\section*{Resonant level with a dephasing probe: solution key}

\textbf{Model and conventions.} A localized level of energy $E_0$ in a semiconductor channel is coupled to the source (terminal 1), the drain (terminal 2) and a probe (terminal $\varphi$), each through one scattering channel. Electrons do not interact, and one spin orientation is counted throughout. The partial widths $\Gamma_1,\Gamma_2>0$ and $\Gamma_\varphi\ge 0$ are energies independent of $E$, and $\Gamma_a/\hbar$ is the escape rate from the level into terminal $a$. The abbreviations are
\begin{equation}
\Gamma=\Gamma_1+\Gamma_2+\Gamma_\varphi ,\qquad
\gamma=\frac{\Gamma_1\Gamma_2}{\Gamma_1+\Gamma_2}.
\end{equation}
The elementary charge is $e>0$. The current $I$ is $e$ times the net number of electrons passing from source to drain per unit time. The probability of scattering from terminal $b$ into terminal $a$ is $T_{ab}$.

\subsection*{Problem 1 (6 points): the scattering matrix}

At energy $E$ the incoming amplitudes $\alpha_a$ and outgoing amplitudes $\beta_a$, normalized to unit flux, are linked to the level amplitude $c$ by
\begin{equation}
\left(E-E_0+\tfrac{i\Gamma}{2}\right)c=\sum_b\sqrt{\Gamma_b}\,\alpha_b ,\qquad
\beta_a=\alpha_a-i\sqrt{\Gamma_a}\,c .
\end{equation}
Find the scattering matrix, show that it is unitary, and find $T_{ab}$ for $a\neq b$.

\textbf{Solution.} Write $z=E-E_0+i\Gamma/2$. Solving the first relation for $c$ and inserting it in the second gives $\beta_a=\sum_b S_{ab}\alpha_b$ with
\begin{equation}
S_{ab}=\delta_{ab}-\frac{i\sqrt{\Gamma_a\Gamma_b}}{z}.
\end{equation}
Let $v$ be the real column vector with entries $\sqrt{\Gamma_a}$, so that $v^{T}v=\Gamma$ and $S=1-i\,vv^{T}/z$. Then
\begin{equation}
S^\dagger S=1+vv^{T}\left[\frac{i}{z^*}-\frac{i}{z}+\frac{\Gamma}{|z|^2}\right].
\end{equation}
The first two terms in the bracket combine to $i(z-z^*)/|z|^2=-\Gamma/|z|^2$, because $z-z^*=i\Gamma$. The bracket vanishes and $S^\dagger S=1$, so flux is conserved among the three terminals. For $a\ne b$ the squared modulus is
\begin{equation}
T_{ab}=|S_{ab}|^2=\frac{\Gamma_a\Gamma_b}{(E-E_0)^2+\Gamma^2/4}=T_{ba}.
\end{equation}
The total width $\Gamma$ stands in the denominator of every probability. The probe therefore changes the direct transmission $T_{21}$ even though that process does not end in the probe.

\subsection*{Problem 2 (6 points): eliminating the probe}

Let $f_a(E)$ be the occupation of the states arriving from terminal $a$. The net electron flow out of terminal $a$ per unit energy is
\begin{equation}
j_a(E)=\frac1h\sum_{b\neq a}T_{ab}\,(f_a-f_b).
\end{equation}
The probe occupation adjusts itself so that $j_\varphi(E)=0$ at each energy. For $\Gamma_\varphi>0$, find $f_\varphi$ and write the source flow as $j_1=T_{\rm eff}(f_1-f_2)/h$.

\textbf{Solution.} The probe condition reads $T_{\varphi1}(f_\varphi-f_1)+T_{\varphi2}(f_\varphi-f_2)=0$. Its solution is
\begin{equation}
f_\varphi=\frac{T_{\varphi1}f_1+T_{\varphi2}f_2}{T_{\varphi1}+T_{\varphi2}}
=\frac{\Gamma_1f_1+\Gamma_2f_2}{\Gamma_1+\Gamma_2},
\end{equation}
where the second form follows from Problem 1 because the common factor $\Gamma_\varphi/|z|^2$ cancels. This is a weighted mean of $f_1$ and $f_2$, so it lies between them. Subtracting it from $f_1$ gives
\begin{equation}
f_1-f_\varphi=\frac{T_{\varphi2}}{T_{\varphi1}+T_{\varphi2}}\,(f_1-f_2).
\end{equation}
With this difference, the source flow $h j_1=T_{12}(f_1-f_2)+T_{1\varphi}(f_1-f_\varphi)$ becomes $T_{\rm eff}(f_1-f_2)$ with
\begin{equation}
T_{\rm eff}=T_{12}+\frac{T_{1\varphi}T_{\varphi2}}{T_{\varphi1}+T_{\varphi2}} .
\end{equation}
The first term describes electrons that cross without entering the probe; it is called coherent. The second describes electrons that enter the probe and are replaced by electrons emitted at the same energy without a phase relation to them; it is called sequential.

\subsection*{Problem 3 (8 points): line shape, coherent fraction and area}

Insert the probabilities of Problem 1 into $T_{\rm eff}$. Find the coherent fraction $F=T_{12}/T_{\rm eff}$, the peak, the full width at half maximum and the area of the line. State how each changes when $\Gamma_\varphi$ grows at fixed $\Gamma_1$ and $\Gamma_2$.

\textbf{Solution.} In the second term of $T_{\rm eff}$ one factor $\Gamma_\varphi/|z|^2$ cancels between numerator and denominator, leaving
\begin{equation}
T_{\rm eff}=\frac{1}{|z|^2}\left[\Gamma_1\Gamma_2+\frac{\Gamma_1\Gamma_2\Gamma_\varphi}{\Gamma_1+\Gamma_2}\right]
=\frac{\Gamma_1\Gamma_2}{\Gamma_1+\Gamma_2}\,
\frac{\Gamma}{(E-E_0)^2+\Gamma^2/4}.
\end{equation}
At $\Gamma_\varphi=0$ this expression equals $T_{12}$, so it covers the case without a probe as well. Dividing $T_{12}$ by $T_{\rm eff}$ gives
\begin{equation}
F=\frac{\Gamma_1+\Gamma_2}{\Gamma}=\frac{\Gamma_1+\Gamma_2}{\Gamma_1+\Gamma_2+\Gamma_\varphi},
\end{equation}
which is the same at every energy. The peak value is
\begin{equation}
T_{\rm eff}(E_0)=\frac{4\gamma}{\Gamma}
=\frac{4\Gamma_1\Gamma_2}{(\Gamma_1+\Gamma_2)^2}\,F .
\end{equation}
The factor in front of $F$ is the peak at $\Gamma_\varphi=0$, so the probe lowers the peak by the factor $F$. Half the peak is reached at $|E-E_0|=\Gamma/2$, and the full width at half maximum is $\Gamma$.

For the area, substitute $E-E_0=(\Gamma/2)\tan\theta$:
\begin{equation}
\int_{-\infty}^{\infty}T_{\rm eff}\,dE=2\gamma\int_{-\pi/2}^{\pi/2}d\theta=2\pi\gamma
=\frac{2\pi\,\Gamma_1\Gamma_2}{\Gamma_1+\Gamma_2}.
\end{equation}
As $\Gamma_\varphi$ grows, the coherent fraction and the peak fall as $1/\Gamma$, the width rises as $\Gamma$, and the area stays fixed. The coherent part of the area is $2\pi\gamma F$ and the sequential part is $2\pi\gamma(1-F)$. The two parts are equal at $\Gamma_\varphi=\Gamma_1+\Gamma_2$, which marks the crossover.

\subsection*{Problem 4 (6 points): the current in a bias window}

The source and drain are at zero temperature, and their chemical potentials are $E_0+eV/2$ and $E_0-eV/2$ with $V>0$. Find the current. Compare its limit for $eV\gg\Gamma$ with a rate equation in which an empty level fills from the source at rate $\Gamma_1/\hbar$ and a filled level empties into the drain at rate $\Gamma_2/\hbar$.

\textbf{Solution.} Inside the window $f_1-f_2=1$, and outside it the difference is zero. Integrating the line shape of Problem 3 gives
\begin{equation}
I=\frac eh\int_{E_0-eV/2}^{E_0+eV/2}T_{\rm eff}\,dE
=\frac{4e\gamma}{h}\arctan\frac{eV}{\Gamma}.
\end{equation}
For $eV/\Gamma\to\infty$ the arctangent tends to $\pi/2$, and with $h=2\pi\hbar$ the current tends to
\begin{equation}
I_{\rm sat}=\frac{e\gamma}{\hbar}.
\end{equation}
In the rate equation let $n$ be the mean occupation of the level. The probe exchanges no net electrons with it, so the steady state obeys
\begin{equation}
\frac{\Gamma_1}{\hbar}(1-n)-\frac{\Gamma_2}{\hbar}\,n=0 ,\qquad
n=\frac{\Gamma_1}{\Gamma_1+\Gamma_2}.
\end{equation}
The current into the drain is $e\Gamma_2n/\hbar=e\gamma/\hbar$, equal to $I_{\rm sat}$. The value of $n$ is also the probe occupation $f_\varphi$ of Problem 2 for $f_1=1$ and $f_2=0$. Since $\Gamma_\varphi$ is absent from $I_{\rm sat}$, a saturated current does not tell coherent from sequential transfer.

\subsection*{Problem 5 (5 points): what one line shape reveals}

The function $T_{\rm eff}(E)$ is known, but $\Gamma_1$, $\Gamma_2$ and $\Gamma_\varphi$ are not. Which values of the coherent fraction are compatible with it?

\textbf{Solution.} The width of the line gives $\Gamma$ and its area gives $\gamma$. These two numbers and $E_0$ fix the whole function, so nothing further can be extracted from it. From $(\Gamma_1+\Gamma_2)^2-4\Gamma_1\Gamma_2=(\Gamma_1-\Gamma_2)^2\ge0$ and the peak formula of Problem 3,
\begin{equation}
T_{\rm eff}(E_0)\le F\le 1 .
\end{equation}
Each value in this range is possible. Set $s=F\Gamma$, which lies between $4\gamma$ and $\Gamma$, and choose
\begin{equation}
\Gamma_{1,2}=\frac{s\pm\sqrt{s^2-4\gamma s}}{2},\qquad \Gamma_\varphi=\Gamma-s .
\end{equation}
The square root is real and smaller than $s$, so both contact widths are positive. Their sum is $s$ and their product is $\gamma s$, which reproduces $\gamma$. The lower bound belongs to equal contacts and the upper bound to a level without a probe. A low peak alone is therefore no proof of dephasing, since unequal contacts can produce the same line.

\subsection*{Problem 6 (9 points): linear conductance at finite temperature}

The source and drain have temperature $T$ and, at zero bias, chemical potential $E_0$. Find the linear conductance $G$ and its limits for $k_BT\ll\Gamma$ and $k_BT\gg\Gamma$.

\textbf{Solution.} To first order in the bias, $f_1-f_2=eV(-\partial f/\partial E)$, where $f$ is the Fermi function. With $x=E-E_0$,
\begin{equation}
G=\frac{e^2}{h}\int_{-\infty}^{\infty}\frac{\gamma\Gamma}{x^2+\Gamma^2/4}\left(-\frac{\partial f}{\partial x}\right)dx .
\end{equation}
The partial-fraction series of the hyperbolic tangent gives, with $\omega_n=(2n+1)\pi k_BT$,
\begin{equation}
f=\frac12-2k_BT\sum_{n=0}^{\infty}\frac{x}{x^2+\omega_n^2},\qquad
-\frac{\partial f}{\partial x}=-2k_BT\,{\rm Re}\sum_{n=0}^{\infty}\frac{1}{(x+i\omega_n)^2}.
\end{equation}
The terms of the second series are bounded by $1/\omega_n^2$, so it may be integrated term by term against the Lorentzian. The pole of $1/(x+i\omega_n)^2$ lies in the lower half-plane. Closing the contour in the upper half-plane leaves the pole at $x=i\Gamma/2$:
\begin{equation}
\int_{-\infty}^{\infty}\frac{\Gamma}{x^2+\Gamma^2/4}\,\frac{dx}{(x+i\omega_n)^2}
=-\frac{2\pi}{(\omega_n+\Gamma/2)^2}.
\end{equation}
Summing over $n$ and using the trigamma function $\psi'(u)=\sum_{n=0}^{\infty}(n+u)^{-2}$ gives
\begin{equation}
G=\frac{e^2}{h}\,\frac{\gamma}{\pi k_BT}\,
\psi'\!\left(\frac12+\frac{\Gamma}{4\pi k_BT}\right).
\end{equation}
For $k_BT/\Gamma\to0$ the argument grows without bound, where $u\,\psi'(u)\to1$. Then $G\to(e^2/h)\,4\gamma/\Gamma$, the peak transmission times $e^2/h$, which carries the factor $F$. For $k_BT/\Gamma\to\infty$ the value $\psi'(1/2)=\pi^2/2$ applies, and the leading form is
\begin{equation}
G\simeq\frac{e^2}{h}\,\frac{\pi\gamma}{2k_BT}.
\end{equation}
This is $e^2/h$ times the area $2\pi\gamma$ times the maximum $1/(4k_BT)$ of $-\partial f/\partial E$. It does not contain $\Gamma_\varphi$. Cold leads thus read the peak and hot leads read the area.

\subsection*{Problem 7 (10 points): a level in a semiconductor channel}

A model device has the assumed contact widths $\Gamma_1=0.3$ meV and $\Gamma_2=0.1$ meV. Compare three cases: no probe, and assumed probe widths of 0.4 meV and 1.2 meV. Find the line parameters, the linear conductance at 20 K, and the current at zero temperature for a bias of 20 mV centred on the level. Then find two other sets of widths that give the line of the third case.

\textbf{Solution.} The contacts give $\gamma=0.0750$ meV, so the area of the line is 0.471 meV in all three cases. The saturated current is $I_{\rm sat}=18.3$ nA. At 20 K the thermal energy is $k_BT=1.72$ meV. The formulas of Problems 3, 4 and 6 give the following values for one spin orientation.

\begin{center}
\begin{tabular}{lccc}
\hline
$\Gamma_\varphi$ (meV) & 0 & 0.4 & 1.2 \\
\hline
Full width $\Gamma$ (meV) & 0.400 & 0.800 & 1.60 \\
Coherent fraction $F$ & 1 & 0.500 & 0.250 \\
Peak $T_{\rm eff}(E_0)$ & 0.750 & 0.375 & 0.188 \\
$G$ at 20 K ($e^2/h$) & 0.0643 & 0.0606 & 0.0542 \\
$I$ at 20 mV (nA) & 18.0 & 17.8 & 17.3 \\
\hline
\end{tabular}
\end{center}

The second case lies at the crossover, since there $\Gamma_\varphi=\Gamma_1+\Gamma_2$. Between the first and the third case the peak is multiplied by 0.250, the conductance at 20 K by 0.843, and the current by 0.961. The peak reacts most strongly and the current least. The bias window collects most of an area that the probe cannot change, whereas the peak carries the full factor $F$.

The linear conductance $G$ is plotted against the temperature of the leads for the three probe widths, with $\Gamma_1=0.3$ meV and $\Gamma_2=0.1$ meV held fixed and the vertical line at the 20 K of the table. Towards low temperature the curves level off at the three peak values 0.750, 0.375 and 0.188. Towards high temperature they draw together and fall as $1/T$, because only the common area of the lines still counts.

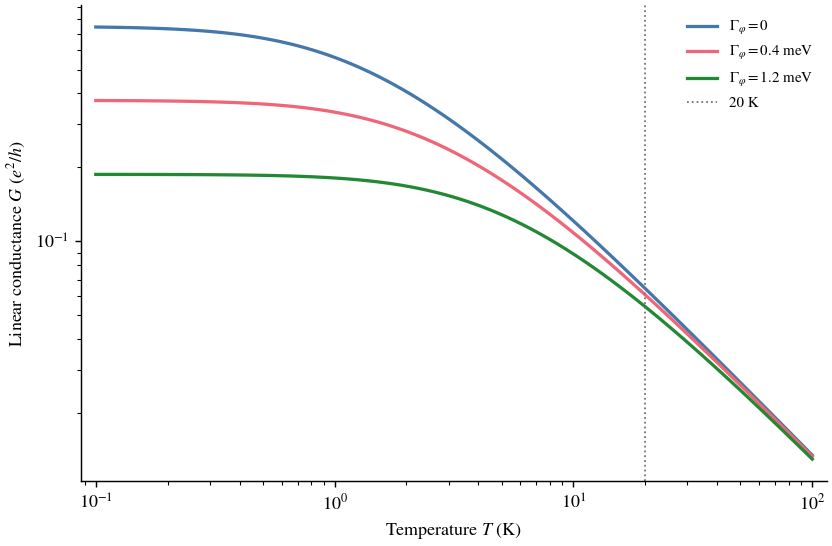

The third line has peak 0.188, so by Problem 5 its coherent fraction could lie anywhere from 0.188 to 1. The two ends of this range supply the requested sets:
\begin{itemize}
\item Equal contacts: $\Gamma_1=\Gamma_2=0.150$ meV and $\Gamma_\varphi=1.30$ meV.
\item No probe: contact widths of 1.52 meV and 0.0789 meV with $\Gamma_\varphi=0$.
\end{itemize}
Both sets have the same $\gamma$ and $\Gamma$ as the third case, and hence the same $T_{\rm eff}(E)$, conductance and current. The coherent fraction of the model device, $F=0.250$, follows once the contact widths are known separately from the line.